\section*{Which diffusion length gives a p-i-n diode its lowest forward drop?}

\subsection*{Question}

I am working on a 4H-SiC p-i-n diode with a base 100 $\mu$m thick. It carries 100 A/cm$^2$ in the forward direction at 300 K. The thickness and the current density are fixed, but I may choose the carrier lifetime, and with it the ambipolar diffusion length $L_a$.

A long lifetime fills the base with carriers and lowers its resistance. The same carriers raise the densities at the two junctions, and a higher density there needs a higher junction voltage. So there should be a best value of $L_a$. How do I derive it, and what forward drop goes with it? Equal electron and hole mobilities and ideal emitters are fine as a model.

\subsection*{Answer}

Let the base have thickness $2d$ and define $u=d/L_a$. The forward drop is least at $u=u^\ast\approx$ 0.886, that is, at a diffusion length of 1.13 times the half-thickness $d$. The derivation finds the carrier profile, adds up the voltage, and minimises it.

\subsubsection*{Premises and conventions}

The base extends from $x=-d$ to $x=d$. The p$^+$ emitter (anode) adjoins $x=-d$, and the n$^+$ emitter (cathode) adjoins $x=d$. The current density $J>0$ flows in the $+x$ direction, $q>0$ is the elementary charge, and a prime on $n$ or $p$ denotes $d/dx$. The model rests on these premises:

\begin{enumerate}
\item The state is steady, one-dimensional and isothermal.
\item The base is quasineutral and in high-level injection. Its doping is neglected against the carrier densities, so $p(x)=n(x)$, and $n\gg n_i$, where $n_i$ is the intrinsic density.
\item Electrons and holes have the same constant mobility $\mu$. Boltzmann statistics hold, so both have the diffusion coefficient $D=\mu kT/q$. The ambipolar coefficient $D_a=2D_nD_p/(D_n+D_p)$ then equals $D$.
\item The net recombination rate is $n/\tau$ with a constant high-level lifetime $\tau$, and $L_a=\sqrt{D_a\tau}$.
\item The emitters are ideal: no minority carriers flow into them, and they have no ohmic drop. The junction layers are thin, without recombination, and the quasi-Fermi level of the carrier injected at each junction is flat across it.
\end{enumerate}

In the minimisation $d$, $J$, $T$, $D_a$ and $n_i$ stay fixed while $\tau$ varies.

\subsubsection*{Step 1: the carrier profile}

With $p=n$, the drift-diffusion currents are
\begin{equation}
J_n=q\mu nE+qD_a n',\qquad J_p=q\mu nE-qD_a n'.
\end{equation}
Their difference contains no field, and their sum contains no gradient:
\begin{equation}
J_n-J_p=2qD_a n',\qquad J=J_n+J_p=2q\mu nE.
\label{eq:sumdiff}
\end{equation}
In steady state the continuity equations read
\begin{equation}
\frac{dJ_n}{dx}=\frac{qn}{\tau},\qquad \frac{dJ_p}{dx}=-\frac{qn}{\tau}.
\end{equation}
Subtract the second from the first and insert the difference in \eqref{eq:sumdiff}. This gives $2qD_a n''=2qn/\tau$, or
\begin{equation}
n''=\frac{n}{L_a^2}.
\label{eq:ambipolar}
\end{equation}

The ideal emitters supply the boundary conditions. At the anode no electrons leave the base, so $J_n(-d)=0$ and $J_p(-d)=J$. At the cathode no holes leave, so $J_p(d)=0$ and $J_n(d)=J$. The difference in \eqref{eq:sumdiff} turns these statements into
\begin{equation}
n'(-d)=-\frac{J}{2qD_a},\qquad n'(d)=\frac{J}{2qD_a}.
\label{eq:bc}
\end{equation}
The general solution of \eqref{eq:ambipolar} is $n=A\cosh(x/L_a)+B\sinh(x/L_a)$. Adding the two conditions in \eqref{eq:bc} gives $(2B/L_a)\cosh u=0$, hence $B=0$. The condition at $x=d$ then gives $(A/L_a)\sinh u=J/(2qD_a)$, so that
\begin{equation}
n(x)=\frac{JL_a}{2qD_a}\,\frac{\cosh(x/L_a)}{\sinh u}.
\label{eq:profile}
\end{equation}
As a check, integrate the recombination over the base:
\begin{equation}
q\int_{-d}^{d}\frac{n}{\tau}\,dx
=\frac{q}{\tau}\,\frac{JL_a}{2qD_a}\,2L_a
=J.
\end{equation}
All of the current is thus accounted for by recombination in the base, as the ideal emitters require.

Both edges of the base have the same density. With $L_a=d/u$ it is
\begin{equation}
n_d\equiv n(\pm d)=\frac{Jd}{2qD_a}\,\frac{1}{u\tanh u}.
\label{eq:edge}
\end{equation}
Since $u\tanh u$ increases with $u$, a longer diffusion length means a higher edge density at the same current.

\subsubsection*{Step 2: the voltage across the middle region}

The sum in \eqref{eq:sumdiff} gives the field $E=J/(2q\mu n)$. Define $V_M$ as the integral of this field over the base and insert \eqref{eq:profile}, with $\xi=x/L_a$:
\begin{equation}
V_M=\int_{-d}^{d}\frac{J}{2q\mu n}\,dx
=\frac{D_a}{\mu}\,\sinh u\int_{-u}^{u}\frac{d\xi}{\cosh\xi}.
\end{equation}
The current density has cancelled, because the carrier density is proportional to it. For the remaining integral put $s=\sinh\xi$. Then $ds=\cosh\xi\,d\xi$ and $\cosh^2\xi=1+s^2$, so
\begin{equation}
\int_{-u}^{u}\frac{d\xi}{\cosh\xi}
=\int_{-\sinh u}^{\sinh u}\frac{ds}{1+s^2}
=2\arctan(\sinh u).
\end{equation}
With the Einstein relation $D_a/\mu=kT/q$,
\begin{equation}
V_M=\frac{2kT}{q}\,\sinh u\,\arctan(\sinh u).
\label{eq:vm}
\end{equation}
Both factors containing $u$ increase with $u$. A longer diffusion length therefore lowers $V_M$.

\subsubsection*{Step 3: the total voltage}

Let $F_n$ and $F_p$ be the electron and hole quasi-Fermi energies and $E_i$ the intrinsic level. Boltzmann statistics give
\begin{equation}
n=n_i\,e^{(F_n-E_i)/kT},\qquad p=n_i\,e^{(E_i-F_p)/kT}.
\end{equation}
The applied voltage is the difference between the Fermi energies of the two contacts, divided by $q$. By premise 5 the cathode's Fermi energy equals $F_n(d)$, and the anode's equals $F_p(-d)$. Hence
\begin{equation}
qV=F_n(d)-F_p(-d).
\end{equation}
Add and subtract $E_i$ at both edges:
\begin{equation}
qV=[F_n(d)-E_i(d)]+[E_i(d)-E_i(-d)]+[E_i(-d)-F_p(-d)].
\end{equation}
The first bracket is $kT\ln[n(d)/n_i]$ and the third is $kT\ln[p(-d)/n_i]$. Both densities equal $n_d$. Since $dE_i/dx=qE$, the middle bracket is $q\int_{-d}^{d}E\,dx=qV_M$. The total is
\begin{equation}
V=V_J+V_M,\qquad V_J=\frac{2kT}{q}\ln\frac{n_d}{n_i}.
\label{eq:total}
\end{equation}
Here $V_J$ collects the two junction terms. Insert \eqref{eq:edge} and solve for the current density:
\begin{equation}
J=\frac{2qD_an_i}{d}\;u\tanh u\;
\exp\!\left(-\frac{qV_M}{2kT}\right)
\exp\!\left(\frac{qV}{2kT}\right).
\label{eq:jv}
\end{equation}

\subsubsection*{Step 4: the minimum}

Take the logarithm of \eqref{eq:jv} and use \eqref{eq:vm}. The forward drop becomes
\begin{equation}
V=\frac{2kT}{q}\left[\ln\frac{Jd}{2qD_an_i}+g(u)\right],
\label{eq:vg}
\end{equation}
\begin{equation}
g(u)=\sinh u\,\arctan(\sinh u)-\ln(u\tanh u).
\end{equation}
The first term in the bracket of \eqref{eq:vg} is fixed, so minimising $V$ means minimising $g$. Two derivatives are needed:
\begin{equation}
\frac{d}{du}\arctan(\sinh u)=\frac{\cosh u}{1+\sinh^2u}=\frac{1}{\cosh u},
\qquad
\frac{d}{du}\ln\tanh u=\frac{1}{\sinh u\cosh u}.
\end{equation}
They give
\begin{equation}
g'(u)=\cosh u\,\arctan(\sinh u)+\tanh u-\frac1u-\frac{1}{\sinh u\cosh u}.
\label{eq:gp}
\end{equation}
Differentiate once more:
\begin{equation}
g''(u)=\sinh u\,\arctan(\sinh u)+1+\frac{1}{\cosh^2u}+\frac{1}{u^2}
+\frac{\cosh 2u}{\sinh^2u\,\cosh^2u}.
\end{equation}
Every term of $g''$ is positive for $u>0$, so $g'$ increases throughout. As $u\to0^+$, the first two terms of \eqref{eq:gp} vanish and the last two tend to $-\infty$. As $u\to\infty$, the first term grows without bound while the others stay bounded. Hence $g'$ has a single zero $u^\ast$, and $g$ has its global minimum there. The condition is
\begin{equation}
\cosh u^\ast\arctan(\sinh u^\ast)+\tanh u^\ast
=\frac{1}{u^\ast}+\frac{1}{\sinh u^\ast\cosh u^\ast},
\end{equation}
and its numerical solution is
\begin{equation}
u^\ast=0.8861,\qquad
L_a^\ast=\frac{d}{u^\ast}=1.129\,d,\qquad
\tau^\ast=\frac{d^2}{D_a\,u^{\ast 2}}.
\label{eq:opt}
\end{equation}
The condition contains neither $J$, $T$, $n_i$ nor $D_a$. Within the premises, the best ratio $d/L_a$ is therefore the same for every current density, temperature and band gap. The best lifetime grows as the square of the base thickness.

\subsubsection*{Step 5: sensitivity to the lifetime}

Let $\tau=\tau^\ast(1+\epsilon)$ with small $\epsilon$. Since $u\propto\tau^{-1/2}$, the change in $u$ is $-u^\ast\epsilon/2$ to first order. The linear term in $g$ vanishes at the minimum, so to second order in $\epsilon$
\begin{equation}
V-V_{\min}=\frac{kT}{q}\,g''(u^\ast)\left(\frac{u^\ast\epsilon}{2}\right)^2
=0.991\,\frac{kT}{q}\,\epsilon^2.
\end{equation}
A small error in the lifetime thus has no first-order effect on the forward drop.

\subsubsection*{Numerical illustration: the 100 $\mu$m base}

The half-thickness is $d=$ 50 $\mu$m, so the optimum diffusion length is $L_a^\ast=$ 56.4 $\mu$m.

The lifetime and the voltage need further data. I use an assumed common mobility $\mu=$ 200 cm$^2$/(V s), which gives $D_a=$ 5.17 cm$^2$/s. For the intrinsic density I use $n_i=N\exp[-E_g/(2kT)]$, with an assumed effective density of states $N=$ 2 × 10¹⁹ cm$^{-3}$ for each band. The gap is $E_g=$ 3.26 eV (compiled value, Deguchi 2016), taken here as the gap at 300 K. The result is $n_i=$ 8.28 × 10⁻⁹ cm$^{-3}$.

By \eqref{eq:opt} the best lifetime is $\tau^\ast=$ 6.16 $\mu$s. The table compares it with lifetimes four times longer and four times shorter, which halve and double $u$. The voltages follow from \eqref{eq:edge}, \eqref{eq:vm} and \eqref{eq:total}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Lifetime & $\tau$ ($\mu$s) & $u$ & $V_J$ (V) & $V_M$ (V) & $V$ (V)\\
\hline
$4\tau^\ast$ & 24.6 & 0.443 & 3.131 & 0.010 & 3.141\\
$\tau^\ast$ & 6.16 & 0.886 & 3.067 & 0.041 & 3.108\\
$\tau^\ast/4$ & 1.54 & 1.77 & 3.017 & 0.182 & 3.199\\
\hline
\end{tabular}
\end{center}

The longer lifetime raises the drop by 32.5 mV, through the junction term. The shorter one raises it by 90.6 mV, through the middle region. For equal factors of four, the short lifetime is the more costly error in this model.

The forward drop $V$ climbs more steeply on the short side of $L_a^\ast$ than on the long side, while its junction part $V_J$ rises steadily with $L_a$. Both are plotted against the diffusion length for the 100 $\mu$m base at 100 A/cm$^2$ and 300 K, with the mobility and intrinsic density given above. The gap between the curves is $V_M$, which shrinks as $L_a$ grows.

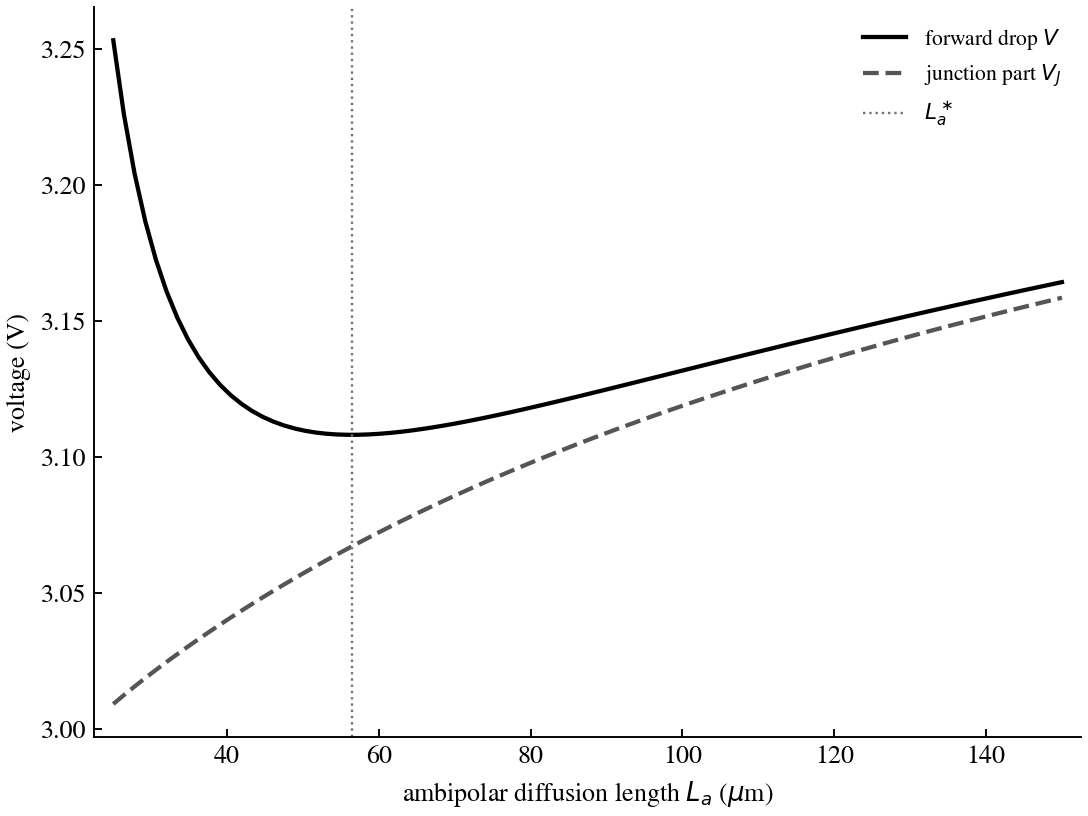

High-level injection can be checked where it is weakest, at the centre of the base with the shortest lifetime. The density there is 5.96 × 10¹⁶ cm$^{-3}$. An assumed base doping of 10¹⁴ cm$^{-3}$ is 0.17\% of it.

For this model diode the design values are therefore $L_a=$ 56.4 $\mu$m and $\tau=$ 6.16 $\mu$s, with a forward drop of 3.11 V at 100 A/cm$^2$. The diffusion length follows from the thickness and the premises alone; the lifetime and the voltage also depend on the assumed mobility, and the voltage on the assumed density of states.